## Volmer isotherm of a mobile adsorbed layer

### Premises and conventions

A layer of $N$ molecules covers an area $A$ of an inert solid at temperature $T$. The molecules move freely along the surface, and the layer exchanges molecules with a vapour at pressure $p$. Five premises are used.

1. The layer is a two-dimensional phase with Helmholtz energy $F(T,A,N)$. This energy is measured relative to the bare solid and is extensive: it doubles when $A$ and $N$ double at fixed $T$.
2. The spreading pressure $\Pi=-(\partial F/\partial A)_{T,N}$, a force per length, obeys
$$\Pi\,(A-Nb)=NkT,\qquad A>Nb. \tag{1}$$
The constant $b$ is the excluded area per molecule, and $k$ is the Boltzmann constant.
3. The vapour is an ideal gas.
4. Layer and vapour are in equilibrium, so their chemical potentials per molecule are equal.
5. The area $b$ does not depend on coverage.

The coverage is $\theta=Nb/A$, so $0<\theta<1$ for a layer that contains molecules. The derivation also uses the ratio of excluded to free area,
$$u=\frac{Nb}{A-Nb}=\frac{\theta}{1-\theta},\qquad \theta=\frac{u}{1+u}. \tag{2}$$
Multiplying (1) by $b$ and dividing by $(A-Nb)kT$ gives
$$\frac{\Pi b}{kT}=u. \tag{3}$$

### From spreading pressure to vapour pressure

The differential of the Helmholtz energy, with entropy $S$ and chemical potential $\mu$, is
$$dF=-S\,dT-\Pi\,dA+\mu\,dN .$$
Since $F$ is extensive in $A$ and $N$, Euler's theorem for homogeneous functions gives $F=-\Pi A+\mu N$. The differential of this expression is
$$dF=-\Pi\,dA-A\,d\Pi+\mu\,dN+N\,d\mu .$$
Equating the two forms leaves $A\,d\Pi=S\,dT+N\,d\mu$. At constant temperature this is the Gibbs adsorption equation,
$$d\Pi=\frac{N}{A}\,d\mu. \tag{4}$$

The chemical potential of an ideal gas changes by $d\mu=kT\,d\ln p$ at constant temperature. By premise 4 the layer's chemical potential changes by the same amount. Multiplying (4) by $b/kT$ therefore gives
$$d\!\left(\frac{\Pi b}{kT}\right)=\theta\,d\ln p. \tag{5}$$

With (3) the left side is $du$, and with (2) the factor $\theta$ is $u/(1+u)$. Hence
$$d\ln p=\frac{1+u}{u}\,du=\left(\frac1u+1\right)du. \tag{6}$$
Integration gives $\ln p=\ln u+u-\ln K$, where $K$ depends on temperature but not on coverage; the logarithms refer to numerical values in one fixed unit of pressure. Exponentiation yields
$$Kp=u\,e^{u}=\frac{\theta}{1-\theta}\exp\!\left(\frac{\theta}{1-\theta}\right). \tag{7}$$
This is the Volmer isotherm.

The meaning of $K$ follows from the dilute limit. Equation (7) gives
$$\frac{\theta}{p}=K\,\frac{\theta}{u}\,e^{-u}=K(1-\theta)e^{-u}.$$
As $p\to0$, both $\theta$ and $u$ tend to zero, so $\theta/p\to K$. Thus $K$ is the Henry constant for the coverage, with the dimension of an inverse pressure.

### Coverage as a function of pressure

The function $ue^u$ has the derivative $(1+u)e^u$, which is positive for $u\ge0$. It rises from zero without bound, so each positive pressure fixes one value of $u$ and one coverage between 0 and 1. The inverse of $ue^u$ on this range is the principal branch $W$ of the Lambert function, defined by $W(x)e^{W(x)}=x$. With $x=Kp$,
$$\theta=\frac{W(Kp)}{1+W(Kp)}. \tag{8}$$

The coverage rises steadily with pressure. Since $du=d\theta/(1-\theta)^2$, equation (6) becomes
$$\frac{d\ln p}{d\theta}=\frac{1}{\theta(1-\theta)^2}>0 .$$
The isotherm therefore has no loop, and the equation of state (1) gives no condensation within the layer.

### Comparison with a Langmuir layer

A Langmuir layer consists of $N$ molecules on $M$ equivalent sites, with at most one molecule per site and no other interaction. In equilibrium with an ideal vapour its coverage $\theta_L=N/M$ obeys the Langmuir isotherm. With the same Henry constant $K$ this reads
$$Kp=\frac{\theta_L}{1-\theta_L},\qquad \theta_L=\frac{Kp}{1+Kp}. \tag{9}$$

At a common pressure, (7) and (9) give
$$\frac{\theta_L}{1-\theta_L}=u\,e^u>u=\frac{\theta}{1-\theta},$$
because $e^u>1$ for $u>0$. The function $\theta/(1-\theta)$ increases with $\theta$, so
$$\theta<\theta_L\qquad\text{for every } p>0. \tag{10}$$

The same comparison can be made at a common coverage. Dividing the pressure from (7) by the pressure from (9) gives
$$\frac{p_{\text{Volmer}}}{p_{\text{Langmuir}}}=\exp\!\left(\frac{\theta}{1-\theta}\right). \tag{11}$$
At half coverage the exponent is 1, and the mobile layer needs $e$ times the pressure of the Langmuir layer.

In this sense the mobile layer fills more slowly: it needs a higher pressure to reach a given coverage. The statement concerns equilibrium, not the rate of adsorption in time. Nor does it mean that the slope $d\theta/dp$ is smaller at every pressure. The gap $\theta_L-\theta$ is zero at $p=0$, positive for $p>0$, and tends to zero as both coverages approach 1. It must therefore decrease over some range of pressure, and there the Volmer curve is the steeper one.

Inequality (10), $\theta<\theta_L$ at a common pressure, is illustrated by plotting the coverages (8) and (9) against $Kp$ on a logarithmic axis, with the same Henry constant $K$ for both layers. The Volmer curve lies below the Langmuir curve and crosses half coverage at a higher pressure. The gap between them first widens and then narrows as the Langmuir layer approaches full coverage.

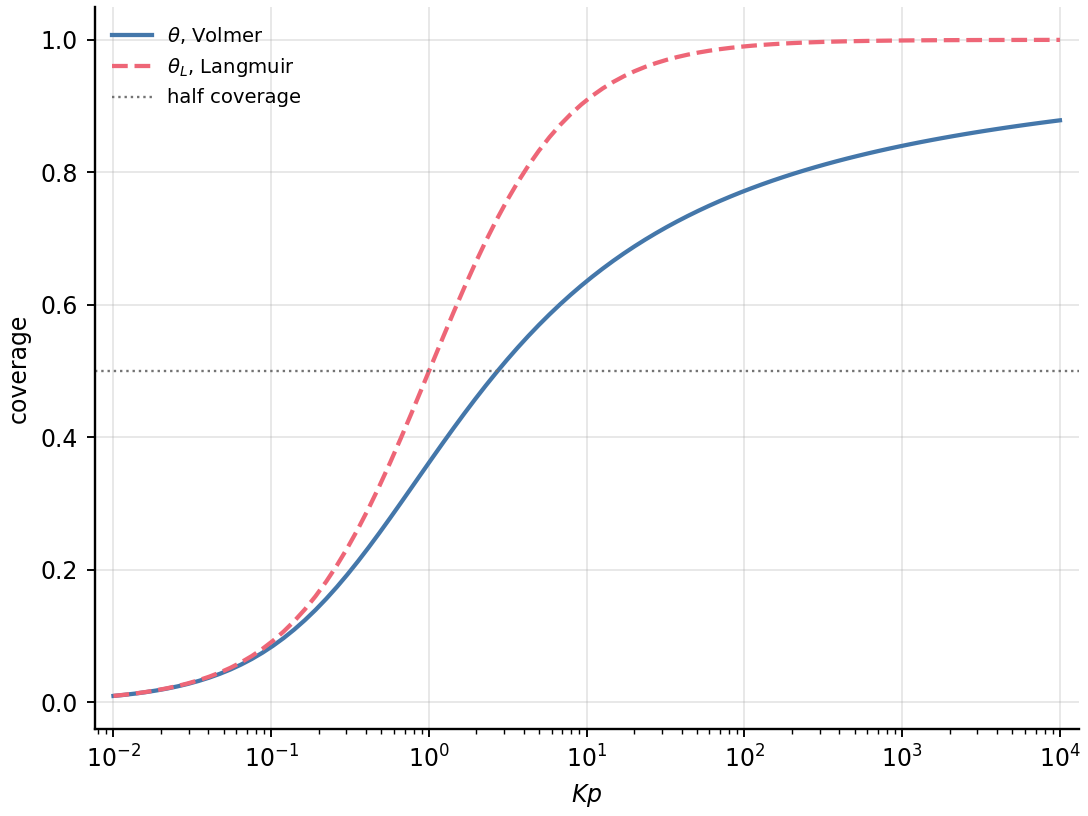

At low pressure the difference can be expanded in $x=Kp$. Inverting $x=u+u^2+\dots$ gives $u=x-x^2+\dots$. Inserting this in $\theta=u-u^2+\dots$ gives
$$\theta=x-2x^2+\dots,\qquad \theta_L=x-x^2+\dots. \tag{12}$$
The leading departure from Henry's law is twice as large in the mobile layer.

The spreading pressures show the origin of this factor. Let each Langmuir site have area $b$, so that $A=Mb$ and equal coverages mean equal numbers of molecules per area. Integrating (5) from zero pressure, where the spreading pressure $\Pi_L$ of the Langmuir layer vanishes, gives
$$\frac{\Pi_L b}{kT}=\int_0^{Kp}\frac{dx}{1+x}=\ln(1+Kp)=-\ln(1-\theta_L).$$
At a small coverage $\vartheta$, common to both layers, the expansions are
$$\frac{\Pi b}{kT}=\vartheta+\vartheta^2+\dots,\qquad
\frac{\Pi_L b}{kT}=\vartheta+\tfrac12\vartheta^2+\dots.$$
The second virial coefficient is $b$ for the mobile layer and $b/2$ for the site layer. The stronger effective repulsion in the mobile layer lowers its coverage at a given pressure.

### The Henry constant from a free-area model

The derivation above leaves $K(T)$ undetermined. A molecular model fixes it and leads to (7) by a second route. Let the centre of mass of each adsorbed molecule move classically in the potential
$$U(z)=-\varepsilon+\tfrac12\kappa z^2,$$
where $z$ is the displacement normal to the surface, $\varepsilon$ is the well depth and $\kappa$ is the force constant. The potential does not vary along the surface. Rotations and internal motions contribute the same factor $j(T)$ per molecule in the layer and in the vapour.

Integration over the normal coordinate gives
$$\int_{-\infty}^{\infty}e^{-U/kT}\,dz=\ell\,e^{\varepsilon/kT},\qquad
\ell=\sqrt{\frac{2\pi kT}{\kappa}}. \tag{13}$$
Let each molecule have the free area $A-Nb$ for its motion along the surface. With the thermal wavelength $\lambda=h/\sqrt{2\pi mkT}$ for molecular mass $m$ and Planck constant $h$, the partition function is
$$Q_N=\frac{1}{N!}\left[\frac{(A-Nb)\,\ell\,e^{\varepsilon/kT}j}{\lambda^3}\right]^N. \tag{14}$$

The spreading pressure is
$$\Pi=kT\left(\frac{\partial\ln Q_N}{\partial A}\right)_{T,N}=\frac{NkT}{A-Nb},$$
which is (1). For large $N$, Stirling's formula gives $\ln N!=N\ln N-N$ to leading order. The chemical potential $\mu=-kT(\partial\ln Q_N/\partial N)_{T,A}$ is then
$$\frac{\mu}{kT}=\ln\frac{N\lambda^3}{(A-Nb)\,\ell\,e^{\varepsilon/kT}j}+\frac{Nb}{A-Nb}. \tag{15}$$
The last term arises because one added molecule removes the area $b$ from the free area of all $N$ molecules. It produces the exponential factor in the isotherm.

The ideal vapour has $\mu/kT=\ln[p\lambda^3/(kTj)]$. Equating this to (15) cancels $\lambda^3$ and $j$:
$$\frac{p}{kT}=\frac{N}{(A-Nb)\,\ell\,e^{\varepsilon/kT}}\,e^u .$$
Multiplication by $b\,\ell\,e^{\varepsilon/kT}$ gives $Kp=ue^u$ with
$$K=\frac{b\,\ell}{kT}\,e^{\varepsilon/kT}. \tag{16}$$

### Numerical illustration: benzene on graphite

Consider benzene vapour at 300 K over the basal plane of graphite, taken as the top face of a thick multilayer graphene channel. The lattice constant of graphite is $a=$ 2.461 Å at 300 K (compiled value, Wikipedia). The area of the hexagonal surface cell is $\sqrt3a^2/2$.

The model uses three assumed parameters: an excluded area of 7 surface cells per molecule, a well depth $\varepsilon=$ 0.5 eV, and a force constant $\kappa=$ 20 N/m. The surface cell serves here as a unit of area; the molecules remain mobile. The results below belong to this model.

The excluded area is $b=$ 0.367 nm². Equation (13) gives $\ell=$ 0.361 Å, and the Boltzmann factor $e^{\varepsilon/kT}$ is 2.51 × 10⁸. Equation (16) then gives $K=$ 0.803 Pa⁻¹.

Equations (8) and (9) yield the coverages at three pressures:

| $p$ (Pa) | $Kp$ | $\theta$, Volmer | $\theta_L$, Langmuir |
|---|---|---|---|
| 0.1 | 0.0803 | 0.0693 | 0.0743 |
| 1 | 0.803 | 0.329 | 0.445 |
| 10 | 8.03 | 0.617 | 0.889 |

Half coverage means $u=1$. The mobile layer reaches it at $p=e/K=$ 3.39 Pa, and the Langmuir layer at $p=1/K=$ 1.25 Pa. At this point the mobile layer holds $1/(2b)=$ 1.36 × 10¹⁴ molecules per cm², and by (3) its spreading pressure is $kT/b=$ 0.0113 N/m.